Excitonic optical Stark shift with its Bloch–Siegert partner

CONVENTIONS AND RESULT

The pump is linearly polarised, 𝓔(t) = E_p e^(−iωt) + c.c., so its peak field is 2|E_p|. The interband dipole d along the field is the same for all k, and phases are chosen so that g = d E_p is real. A positive shift is a blue shift. The 1s exciton has energy E₁ and binding energy E_b. Define

D = E₁ − ħω > 0,  S = E₁ + ħω.

Let bₖ† create an electron–hole pair of zero total momentum in one spin and valley, with nₖ = bₖ†bₖ. Pauli exclusion gives bₖ² = 0 and [bₖ, bₗ†] = δₖₗ(1 − 2nₖ). The model is

H = Σ εₖnₖ − Σ_{k≠l} Vₖₗ(bₖ†bₗ + nₖnₗ) − d𝓔(t) Σ(bₖ† + bₖ).

The first V term binds the pair. The second is the exchange energy of electrons with electrons and of holes with holes. The field enters through the interband dipole alone: its coupling within each band, which accelerates electrons and holes, is left out. The one-pair matrix is hₖₗ = εₖδₖₗ − Vₖₗ. Its 1s eigenvector φₖ is real and positive, with Σφₖ² = 1, and φ(0) = Σφₖ. Two response vectors describe the pump:

(h − ħω)q = 1,  (h + ħω)u = 1,

where 1 is the vector with every entry equal to 1. Both routes below give

δE = g²(F[q] + F[u]),  (1)

F[q] = 2Σ qₖφₖ² + Σ_{k≠l} Vₖₗ(φₖ − φₗ)(qₖ − qₗ)(φₖqₗ + φₗqₖ).  (2)

The first term of F is the Pauli term, the second the interaction term. F[q] is the optical Stark part and F[u] the Bloch–Siegert part. A single two-level transition has φ = 1, V = 0, q = 1/D and u = 1/S, hence

δE = 2g²/D + 2g²/S.  (3)

ROUTE A: EQUATION OF MOTION

Step 1. Take the Heisenberg equation for bₖ and factorise averages of different k. With Pₖ = ⟨bₖ⟩ and fₖ = ⟨nₖ⟩,

iħ dPₖ/dt = εₖPₖ − 2Pₖ Σₗ Vₖₗfₗ − (1 − 2fₖ)(d𝓔 + Σₗ VₖₗPₗ).

Each k stays in a pure state, so (1 − 2fₖ)² + 4|Pₖ|² = 1, and fₖ = |Pₖ|² to second order.

Step 2. To first order in the pump, Pₖ = g(qₖe^(−iωt) + uₖe^(iωt)).

Step 3. Add a weak free oscillation pₖ = φₖe^(−iE₁t/ħ) and collect the terms linear in p and quadratic in the pump. Terms in p* oscillate away from E₁/ħ, and products of q with u oscillate at ±2ω relative to p. Neither shifts the line at order g². The remaining terms on the right-hand side are

2pₖPₖ*d𝓔 + 2Σₗ Vₖₗ(−pₖ|Pₗ|² − PₖPₗ*pₗ + Pₖ*Pₗpₖ + |Pₖ|²pₗ),

averaged over the pump period.

Step 4. First-order perturbation theory for the eigenvalue E₁ projects these terms on φ. The q part is

g²{2Σ qₖφₖ² + 2Σ_{k≠l} Vₖₗ(−φₖ²qₗ² − φₖφₗqₖqₗ + φₖ²qₖqₗ + φₖφₗqₖ²)}.

Averaging the second sum with its copy under k ↔ l factorises it into the interaction term of (2). The u part has the same form, which gives (1).

ROUTE B: LEVEL SHIFTS WITH TWO-PAIR STATES

This route shifts the vacuum and the one-exciton state separately and subtracts. No average is factorised.

Step 1. Take the rotating component first. Let H₀ be H without the field and N the number of pairs. In the rotating frame K = H₀ − ħωN, and the perturbation is −g(A† + A) with A† = Σbₖ†. Write X† = Σφₖbₖ† and Q† = Σqₖbₖ†. Then KX†|0⟩ = D X†|0⟩ and KQ†|0⟩ = A†|0⟩.

Step 2. Second-order perturbation theory gives

vacuum: δE_v = −g² Σqₖ,
exciton: δE_x = g²φ(0)²/D − g²⟨0|XA (K − D)⁻¹ A†X†|0⟩.

The first exciton term comes from the vacuum, which lies D below. The second comes from the two-pair states.

Step 3. Commuting K through Q† and X† gives

(K − D)Q†X†|0⟩ = A†X†|0⟩ + R|0⟩,  R = [[K, Q†], X†].

The pair algebra yields

R|0⟩ = Σ_{k≠l} Vₖₗ(qₖ − qₗ)(φₖ − φₗ) bₖ†bₗ†|0⟩.

Using this relation on both sides of the resolvent,

⟨XA(K − D)⁻¹A†X†⟩ = ⟨XAQ†X†⟩ − ⟨XQR⟩ + ⟨R†(K − D)⁻¹R⟩.

Step 4. For M points in k space, φ scales as M^(−1/2), V as 1/M and q as 1. The norm squared of R|0⟩ therefore scales as 1/M, and the last term vanishes for M → ∞ when no two-pair level is resonant. The term ⟨XQR⟩ stays finite and equals the interaction sum in (2).

Step 5. Because bₖ² = 0,

⟨XAQ†X†⟩ = Σqₖ + φ(0)Σqₖφₖ − 2Σqₖφₖ².

Since Σqₖφₖ = φ(0)/D, the second term cancels the downward contribution in δE_x. The first cancels against the vacuum shift. What remains is

δE_x − δE_v = g²(2Σqₖφₖ² + ⟨XQR⟩) = g²F[q].

Step 6. At second order each field component acts together with its own conjugate. The counter-rotating component thus repeats the calculation with ω → −ω, and adds g²F[u]. This is (1).

THE TWO LIMITS

Take parabolic bands and a Coulomb interaction. With κ the wavevector in units of the inverse 1s decay length, εₖ − E₁ = E_b(1 + κ²). The 1s state is φ ∝ (1 + κ²)^(−3/2) in 2D and φ ∝ (1 + κ²)^(−2) in 3D.

Close to the line, D ≪ E_b. The pole of q is φₖφ(0)/D, and the Pauli term becomes

(2g²/D) φ(0)²/N_s,  N_s = φ(0)/Σφₖ³.

With sums replaced by integrals, φ(0)²/N_s = 16/7 in 2D and 7/2 in 3D.

The same pole, inserted twice, turns the interaction term into

(2g²φ(0)²/D²) Σ_{k≠l} Vₖₗφₖφₗ(φₖ − φₗ)²,

a blue shift proportional to 1/D². The 1s equation and a Fourier transform reduce it in 2D to C g²E_b/D², with

C = 4(8 − ∫₀^∞ ρ⁴K₂(ρ)² dρ) = 7.71.

Here K₂ is a modified Bessel function. This term outgrows the Pauli term as D → 0. The regular part of q also gives the interaction term a 1/D piece, so 16/7 and 7/2 belong to the Pauli term and not to the full 1/D coefficient.

Far from the line, D ≫ E_b. The vector q is then spread over κ up to about √(D/E_b), while φ stays near κ = 0. There

Σₗ V₀ₗG(κₗ) = cE_b ∫₀^∞ G dκ

for any smooth isotropic G that makes the integral converge. The 1s equation at κ = 0 fixes c = 1 in 2D and c = 4/π in 3D. Start from q = 1/(D + E_bκ²) and put s = √(E_b/D). One Coulomb iteration adds πcs/2 to the Pauli factor, and the interaction term adds πcs/4:

F[q] → (2/D)(1 + 3πcs/4).  (4)

As s → 0 the bare value 2g²/D returns. F[u] follows with D replaced by S.

A MID-INFRARED PUMP

Consider a model two-dimensional channel under strong screening, with the pump field and the interband dipole along its normal. Electron and hole move in the plane alone, so the field does not accelerate them. Across the channel the model has one electron level and one hole level, of opposite parity about the mid-plane. The field then has no matrix element within either band, and the coupling in H is complete for this model. Its assumed parameters are E₁ = 2.0 eV, E_b = 10 meV and d/e = 0.2 nm. The pump has ħω = 0.25 eV and |E_p| = 0.1 V/nm, so g = 20 meV, D = 1.75 eV and S = 2.25 eV.

Contribution | bare | with the correction in (4)
Optical Stark | 0.457 meV | 0.539 meV
Bloch–Siegert | 0.356 meV | 0.411 meV
Sum | 0.813 meV | 0.950 meV

The bare ratio of Bloch–Siegert to Stark shift is D/S = 0.778. It tends to 1 as ħω/E₁ → 0, so a pump photon far below the exciton energy makes the two shifts comparable.

The optical Stark and Bloch–Siegert shifts draw apart as the pump photon energy rises. The curves show both shifts against ħω, bare and with the correction in (4), for fixed E₁ = 2.0 eV, E_b = 10 meV and g = 20 meV. The correction raises both shifts throughout the plotted range, and the vertical line marks the pump of the table at ħω = 0.25 eV.

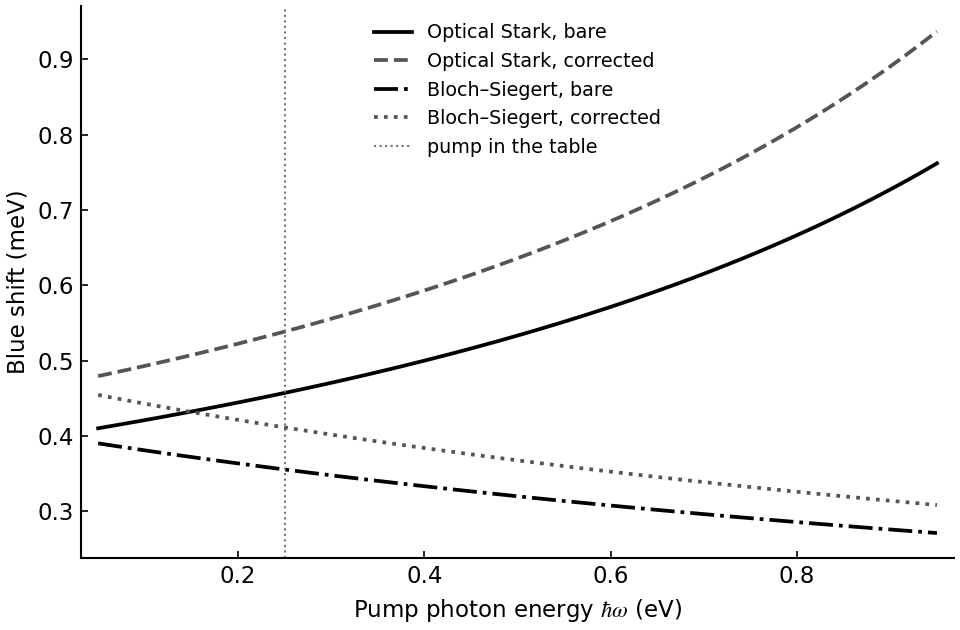

WHAT EACH ROUTE ASSUMES

Both routes: a pump weak enough for order g², no damping, no coupling of the field within a band, a dipole independent of k, and pairs of zero total momentum in one spin and valley. Scattering into pairs of finite momentum is left out.

Route A: averages of different k factorise, each k stays in a pure state, and the line is an isolated eigenvalue.

Route B: second-order perturbation theory for non-degenerate levels, no two-pair state in resonance with exciton plus pump photon, and M → ∞. Factorisation is not assumed; the vanishing of the R†R term takes its place.

The limits: parabolic bands, a hydrogenic 1s state, and D ≪ E_b or D ≫ E_b as stated. Equation (3) needs none of these three, since it describes a single transition.